\section*{The Herman--Kluk propagator and its prefactor}

\textbf{Problem.} A particle of mass $m$ with $f$ Cartesian coordinates has the Hamiltonian $H=\hat p^2/2m+V(x)$. Show that the semiclassical limit of $e^{-iHt/\hbar}$ is
\begin{equation}\label{HK}
U_t=\int\frac{dq\,dp}{(2\pi\hbar)^f}\,C_t\,e^{iS_t/\hbar}\,|q_tp_t\rangle\langle qp| ,
\end{equation}
with
\begin{equation}\label{pref}
C_t^2=\det R,\qquad R=\frac12\Big[M_{qq}+M_{pp}-i\hbar g\,M_{qp}+\frac{i}{\hbar g}M_{pq}\Big].
\end{equation}
Do this (a) from the Schr\"odinger equation and (b) by stationary phase. (c) State what each route assumes. (d) Find $C_t$ for a harmonic oscillator, and the revival time of a wave packet in a Morse potential.

\subsection*{Conventions and preliminary results}

The potential is real, smooth and independent of time, and its derivatives of second and higher order are bounded. The coherent states are
\begin{equation}
\langle x|qp\rangle=\Big(\frac g\pi\Big)^{f/4}\exp\Big[-\frac g2(x-q)^2+\frac i\hbar\,p\cdot(x-q)\Big],
\end{equation}
with a constant $g>0$. They resolve the identity with the measure $dq\,dp/(2\pi\hbar)^f$. The limit $\hbar\to0$ is taken at fixed $b=\hbar g$ and fixed $t\ge0$.

The classical trajectory that starts at $(q,p)$ reaches $(q_t,p_t)$ with the action $S_t=\int_0^t[p_s^2/2m-V(q_s)]\,ds$. Its stability matrix $M$ has the blocks $(M_{qp})_{jk}=\partial q_{t,j}/\partial p_k$, and likewise for the other three. The root $(\det R)^{1/2}$ is the one that is continuous in $t$ and equals $1$ at $t=0$.

In both derivations $C_t(q,p)$ starts as an unknown smooth amplitude, independent of $\hbar$. With $u=x-q_t$ and $v=x'-q$, the kernel of \eqref{HK} is
\begin{equation}\label{kernel}
\langle x|U_t|x'\rangle=\Big(\frac g\pi\Big)^{f/2}\int\frac{dq\,dp}{(2\pi\hbar)^f}\,C_t\,e^{i\Phi/\hbar},
\end{equation}
\begin{equation}
\Phi=S_t+p_t\cdot u-p\cdot v+\frac{ib}{2}(u^2+v^2).
\end{equation}
A change of the initial point changes the action by $dS_t=p_t\cdot dq_t-p\cdot dq$. These two terms cancel against those from $du=-dq_t$ and $dv=-dq$, which leaves
\begin{equation}\label{dPhi}
d\Phi=u\cdot(dp_t-ib\,dq_t)-v\cdot(dp+ib\,dq).
\end{equation}

Both routes need $R$ to be invertible. Define
\begin{equation}
Q=\tfrac12\Big(M_{qp}+\frac ibM_{qq}\Big),\qquad P=\tfrac12\Big(M_{pp}+\frac ibM_{pq}\Big),
\end{equation}
so that $R=P-ibQ$. With $V''$ the Hessian of $V$ at $q_t$, the linearised equations of motion give
\begin{equation}\label{lin}
\dot Q=P/m,\qquad \dot P=-V''Q .
\end{equation}
Since $V''$ is real and symmetric, $Q^\dagger P-P^\dagger Q$ is constant and keeps its initial value $-(i/2b)\mathbf 1$. Expanding both products then shows that
\begin{equation}\label{inv}
R^\dagger R=\mathbf 1+(P+ibQ)^\dagger(P+ibQ).
\end{equation}
Hence $|\det R|\ge1$ on every trajectory, and the continuous root is well defined.

\subsection*{(a) Derivation from the Schr\"odinger equation}

\textbf{Step 1: the residual.} Hamilton's equations give
\begin{equation}
\partial_t\Phi=-\frac{p_t^2}{2m}-V(q_t)-V'(q_t)\cdot u-\frac{ib}{m}\,p_t\cdot u ,
\end{equation}
while $\nabla_x\Phi=p_t+ibu$ and $\nabla_x^2\Phi=ibf$. Write Taylor's formula as
\begin{equation}
V(x)=V(q_t)+V'(q_t)\cdot u+\tfrac12u^TV''u+r ,
\end{equation}
where the remainder $r$ is a cubic form in $u$ with smooth bounded coefficients. When $i\hbar\partial_t-H$ acts on the integrand of \eqref{kernel}, the classical energy and the terms linear in $u$ cancel:
\begin{equation}\label{res}
(i\hbar\partial_t-H)\,C_te^{i\Phi/\hbar}=\Big[i\hbar\dot C_t+C_t\Big(-\frac{\hbar bf}{2m}+\frac12u^TWu-r\Big)\Big]e^{i\Phi/\hbar},
\end{equation}
with $W=(b^2/m)\mathbf 1-V''$. The Schr\"odinger equation requires the phase-space integral of this expression to vanish.

\textbf{Step 2: powers of $u$ become powers of $\hbar$.} Introduce the operators
\begin{equation}
L_k=\frac12\Big(\frac{\partial}{\partial p_k}+\frac ib\frac{\partial}{\partial q_k}\Big).
\end{equation}
They give $L_kq_{t,j}=Q_{jk}$ and $L_kp_{t,j}=P_{jk}$, and they annihilate $p+ibq$. The term in $v$ therefore drops out of \eqref{dPhi}, and $L_k\Phi=\sum_ju_jR_{jk}$. Solving for $u$,
\begin{equation}
u_j\,e^{i\Phi/\hbar}=-i\hbar\sum_k(R^{-1})_{kj}\,L_k\,e^{i\Phi/\hbar}.
\end{equation}
Let the kernel act on a smooth, rapidly decreasing state $\psi$. Then $\langle qp|\psi\rangle$ decreases rapidly in phase space, and integration by parts leaves no boundary term. For an amplitude $a$,
\begin{equation}\label{parts}
\int dq\,dp\;a\,u_j\,e^{i\Phi/\hbar}=i\hbar\int dq\,dp\;e^{i\Phi/\hbar}\sum_kL_k\big[a\,(R^{-1})_{kj}\big].
\end{equation}
Each use of \eqref{parts} supplies one factor $\hbar$. It removes one factor $u$, and a second one when $L_k$ acts on $u$ through $L_ku_l=-Q_{lk}$. Terms of degree one or two in $u$ are thus of order $\hbar$, and the cubic remainder $r$ is of order $\hbar^2$.

For the quadratic term take $a=\frac12C_t\sum_lW_{jl}u_l$ and sum over $j$. Where $L_k$ acts on $C_t$, $W$ or $R^{-1}$, a factor $u$ survives beside the factor $\hbar$, so that part is of order $\hbar^2$. Where it acts on $u_l$, it produces a trace. Under the integral, therefore,
\begin{equation}
\tfrac12C_t\,u^TWu\;\longrightarrow\;-\frac{i\hbar}{2}\,C_t\,\mathrm{tr}\,(WQR^{-1})+O(\hbar^2).
\end{equation}

\textbf{Step 3: the transport equation.} The terms of order $\hbar$ in the integral of \eqref{res} cancel if
\begin{equation}\label{transport}
\frac{\dot C_t}{C_t}=-\frac{ibf}{2m}+\frac12\,\mathrm{tr}\,(WQR^{-1}).
\end{equation}
From \eqref{lin} and $P=R+ibQ$,
\begin{equation}
\dot R=-V''Q-\frac{ib}{m}P=-\frac{ib}{m}R+WQ .
\end{equation}
The right side of \eqref{transport} is thus $\frac12\mathrm{tr}(\dot RR^{-1})$, which by Jacobi's formula equals $\frac12\,d\ln\det R/dt$. At $t=0$ we have $R=\mathbf 1$, and the resolution of the identity gives $U_0=\mathbf 1$ for $C_0=1$. Integration yields
\begin{equation}
C_t=(\det R)^{1/2},
\end{equation}
which is \eqref{pref} with the continuous root.

\textbf{Step 4: the remainder.} The residual $\mathcal E_t=(i\hbar\partial_t-H)U_t$ is now an integral of the form \eqref{kernel} with an amplitude of order $\hbar^2$. Duhamel's formula,
\begin{equation}\label{duh}
U_t-e^{-iHt/\hbar}=\frac1{i\hbar}\int_0^te^{-iH(t-s)/\hbar}\,\mathcal E_s\,ds ,
\end{equation}
makes the correction to $U_t$ of order $\hbar$ in this power counting. If $V$ is at most quadratic, $r=0$ and $C_t$, $W$ and $R$ do not depend on $(q,p)$. Then $\mathcal E_t=0$ and $U_t=e^{-iHt/\hbar}$.

\subsection*{(b) Derivation by stationary phase}

\textbf{Step 1: the condition on $C_t$.} Away from caustics, the stationary-phase value of Feynman's path integral is the Van Vleck--Gutzwiller propagator
\begin{equation}\label{VV}
K(x,x';t)=\sum_{\rm traj}\frac{e^{-i\pi f/4-i\pi\mu/2}}{(2\pi\hbar)^{f/2}\,|\det M_{qp}|^{1/2}}\;e^{iS_t/\hbar}.
\end{equation}
The sum runs over the trajectories from $x'$ to $x$ in time $t$. The index $\mu$ counts the zeros of $\det M_{qp}$ between the times $0$ and $t$, end points excluded, each with the dimension of the null space of $M_{qp}$. We require \eqref{kernel} to reproduce \eqref{VV} term by term as $\hbar\to0$.

\textbf{Step 2: the stationary points.} Since $\mathrm{Im}\,\Phi=b(u^2+v^2)/2$, the integrand is exponentially small in $1/\hbar$ unless $u=v=0$. At such a point $d\Phi=0$ by \eqref{dPhi}, and $\Phi=S_t$. The conditions $q=x'$ and $q_t=x$ select the same trajectories as in \eqref{VV}, with the same actions.

\textbf{Step 3: the Hessian.} Put $X=M_{pq}-ibM_{qq}$ and $Y=M_{pp}-ibM_{qp}$. Equation \eqref{dPhi} reads
\begin{equation}
\partial_q\Phi=X^Tu-ibv,\qquad \partial_p\Phi=Y^Tu-v .
\end{equation}
At $u=v=0$ the derivatives of $X$ and $Y$ are multiplied by zero, so the Hessian factorises:
\begin{equation}\label{hess}
\Phi''=-\begin{pmatrix}X^T&-ib\mathbf 1\\Y^T&-\mathbf 1\end{pmatrix}\begin{pmatrix}M_{qq}&M_{qp}\\\mathbf 1&0\end{pmatrix}.
\end{equation}
The first matrix has the determinant $\det(ibY-X)=\det(2ibR)$, and the second has $\det(-M_{qp})$. For the $2f\times2f$ matrix $G=-i\Phi''$ this gives
\begin{equation}\label{detG}
\det G=(2ib)^f\det R\,\det M_{qp}.
\end{equation}
The quadratic form of $G$ on a displacement $\delta z=(\delta q,\delta p)$ is
\begin{equation}\label{form}
\delta z^TG\,\delta z=b\,(\delta q_t^2+\delta q^2)+i\,(\delta q_t\cdot\delta p_t-\delta q\cdot\delta p).
\end{equation}
Its real part is positive definite when $\det M_{qp}\ne0$. The Gaussian integral then converges:
\begin{equation}\label{gauss}
\int d^{2f}\delta z\;e^{-\delta z^TG\,\delta z/2\hbar}=\frac{(2\pi\hbar)^f}{\Delta},\qquad \Delta=\prod_{j=1}^{2f}\lambda_j^{1/2}.
\end{equation}
Here the eigenvalues $\lambda_j$ of $G$ lie in the right half plane, and each root is the principal one.

\textbf{Step 4: the phase of $\Delta$.} Between caustics $\Delta$ is continuous in $t$. At a caustic time $t_c$, \eqref{hess} and the invertibility of $R$ show that the null space of $G$ is spanned by real vectors $(0,\eta)$ with $M_{qp}\eta=0$. For these vectors $\delta q_t=(t-t_c)M_{pp}\eta/m$ to first order, and \eqref{form} becomes
\begin{equation}
\delta z^TG\,\delta z=\frac im\,(t-t_c)\,|M_{pp}\eta|^2+O\big((t-t_c)^2\big).
\end{equation}
Because $M$ is invertible, $M_{pp}\eta\neq0$. By first-order perturbation theory, the argument of each vanishing eigenvalue jumps from $-\pi/2$ to $\pi/2$, and its root gains the phase $\pi/2$.

As $t\to0^+$, $f$ eigenvalues tend to $2b$ and the other $f$ behave as $it/m$, so $\Delta$ starts with the phase $\pi f/4$. Together with \eqref{detG}, these facts fix
\begin{equation}
\Delta=(2b)^{f/2}\,e^{i\pi f/4+i\pi\mu/2}\,|\det M_{qp}|^{1/2}\,(\det R)^{1/2}.
\end{equation}

\textbf{Step 5: comparison.} Insert \eqref{gauss} into \eqref{kernel} and use $g/(2\pi b)=1/(2\pi\hbar)$. To leading order,
\begin{equation}
\langle x|U_t|x'\rangle\simeq\sum_{\rm traj}\frac{C_t}{(\det R)^{1/2}}\;\frac{e^{-i\pi f/4-i\pi\mu/2}}{(2\pi\hbar)^{f/2}\,|\det M_{qp}|^{1/2}}\;e^{iS_t/\hbar}.
\end{equation}
This agrees with \eqref{VV} if $C_t=(\det R)^{1/2}$ on each trajectory. Every initial point $(q,p)$ is a stationary point for the end points $x'=q$ and $x=q_t$, so $C_t$ is fixed wherever $\det M_{qp}\ne0$. Continuity in $t$ extends it to the caustic times. This is again \eqref{pref}. With this prefactor, stationary phase returns the Van Vleck propagator, including its index $\mu$, for every $b>0$.

\subsection*{(c) What each route assumes}

Both routes take the form \eqref{HK} as an ansatz, with Gaussians of constant width that follow real classical trajectories. Both hold $b$ and $t$ fixed as $\hbar\to0$, and both use \eqref{dPhi} and \eqref{inv}.

Route (a) assumes the Schr\"odinger equation and the completeness of the coherent states. It needs bounded derivatives of $V$ and a rapidly decreasing initial state, to control the remainder and the boundary terms. It orders the integrals by the powers of $\hbar$ in their amplitudes. It divides by $\det R$, which cannot vanish, and so places no condition on caustics. The sign of $C_t$ follows from integrating \eqref{transport}, and the order of the correction from \eqref{duh}.

Route (b) assumes the Van Vleck--Gutzwiller formula and does not apply the Schr\"odinger equation to the ansatz. It takes the end points to be joined by finitely many trajectories, each with $\det M_{qp}\ne0$, and their neighbourhoods to supply the leading term of the integral. It requires $C_t$ to be independent of $x$ and $x'$, and continuous at caustics. It fixes the leading amplitude, with its sign, by matching the index $\mu$.

\subsection*{(d) Oscillator and revival}

\textbf{Harmonic oscillator.} For $f=1$ and $V=m\omega^2x^2/2$,
\begin{equation}
M_{qq}=M_{pp}=\cos\omega t,\qquad M_{qp}=\frac{\sin\omega t}{m\omega},\qquad M_{pq}=-m\omega\sin\omega t .
\end{equation}
With $g=m\omega/\hbar$ we have $b=m\omega$, and
\begin{equation}\label{osc}
R=\cos\omega t-i\sin\omega t,\qquad C_t=e^{-i\omega t/2}.
\end{equation}
The prefactor carries the zero-point phase and changes sign in each period.

\textbf{Morse oscillator.} Model the vibration of a non-rotating diatomic molecule by $V=D(1-e^{-\beta x})^2$, with $\omega_0=\beta\sqrt{2D/m}$ and $b=m\omega_0$. Outside an interval containing the bound orbits considered, continue $V$ with bounded derivatives; this changes none of these orbits. In terms of the action variable $J=\oint p\,dq/2\pi=\hbar\nu$, the Morse energy and orbital frequency are
\begin{equation}
E=\hbar\omega_0(\nu-\chi\nu^2),\qquad \Omega=\frac{dE}{dJ}=\omega_0(1-2\chi\nu),\qquad \chi=\frac{\hbar\omega_0}{4D}.
\end{equation}

Consider an orbit that completes $k$ periods in the time $t$. A neighbour with energy $E+\delta E$ gains the extra angle $t\,(d\Omega/dJ)\,\delta E/\Omega$. With $z=(q,p)$, its displacement is therefore
\begin{equation}
\delta z_t=\delta z+\kappa\,\dot z\,\delta E,\qquad \kappa=\frac{t}{\Omega^2}\frac{d\Omega}{dJ}<0 .
\end{equation}
Inserting $\dot z=(p/m,-V')$ and $\delta E=V'\delta q+p\,\delta p/m$ gives
\begin{equation}
R=1-i\sigma,\qquad \sigma=\frac\kappa2\Big(\frac{bp^2}{m^2}+\frac{V'^2}{b}\Big)<0 .
\end{equation}
Shrink the orbit to the bottom of the well at fixed $k$. Since $\mathrm{Re}\,R=1$ throughout, the number of windings of $R$ stays that of \eqref{osc}. Hence $C_t=(-1)^k(1-i\sigma)^{1/2}$, with the principal root.

In the autocorrelation $\langle\psi|U_t|\psi\rangle$, such a returning orbit has the integrand $|\langle qp|\psi\rangle|^2(1-i\sigma)^{1/2}e^{i\varphi_k}$, where $\varphi_k=S_t/\hbar-\pi k$. Its action is $S_t=2\pi kJ-Et$, and $\Omega t=2\pi k$ fixes $\nu=(\omega_0t-2\pi k)/(2\chi\omega_0t)$. Thus
\begin{equation}
\varphi_k=-\pi k-\frac{(\omega_0t-2\pi k)^2}{4\chi\omega_0t}.
\end{equation}
At the time $T_r=\pi/(\chi\omega_0)$ this becomes
\begin{equation}
\varphi_k=-\frac{\pi}{4\chi^2}+\frac{\pi k}{\chi}-\pi k(k+1).
\end{equation}
The last term is a multiple of $2\pi$, so the dephasing quadratic in $k$ disappears. If $1/\chi$ is an even integer, all $\varphi_k$ coincide modulo $2\pi$. The phase of $(1-i\sigma)^{1/2}$ lies between $0$ and $\pi/4$, so the returning orbits then add constructively. This is the revival in \eqref{HK}. Since $T_r=4\pi D/(\hbar\omega_0^2)$ is not fixed as $\hbar\to0$, it is a result on the phases of \eqref{HK}, without the error order found in (a).

\textbf{Numbers.} For a model of the process gas Cl$_2$, take the reduced mass $m=17.5$ amu as given, and assume $\hbar\omega_0=70$ meV and $D=3.5$ eV. The model has $1/\chi=200$, an even integer, and a coherent-state width $g^{-1/2}=5.84$ pm. Its harmonic period is $2\pi/\omega_0=59.1$ fs, and its revival time is $T_r=5.91$ ps.

The orbit with $\nu=10$ completes $k=90$ periods in the time $T_r$. If it starts at the potential minimum, where $V'=0$ and $p^2=2mE$, then $\sigma=-2\pi\omega_0E/(\hbar\Omega^2)=-73.7$, and its prefactor has the modulus $|C_{T_r}|=(1+\sigma^2)^{1/4}=8.58$.

On the way to this value the modulus oscillates but never falls below the harmonic value $1$, as \eqref{inv} requires. The figure follows $|C_t|=|\det R|^{1/2}$ through the first two periods of this orbit, with $\nu=10$, $1/\chi=200$ and $b=m\omega_0$. At each whole period it meets the curve $(1+\sigma^2)^{1/4}$, which rises because $|\sigma|$ grows in proportion to $t$ as neighbouring orbits drift apart.

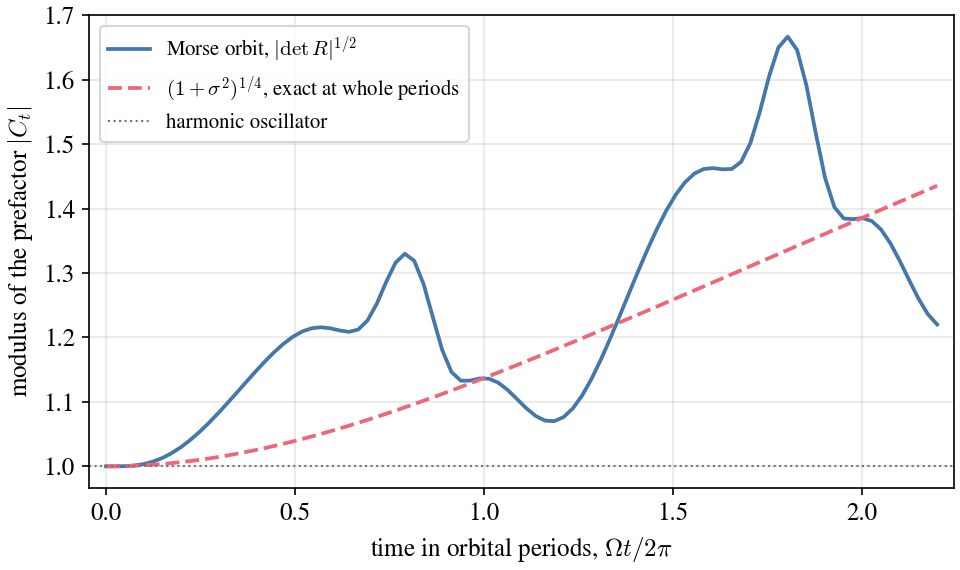

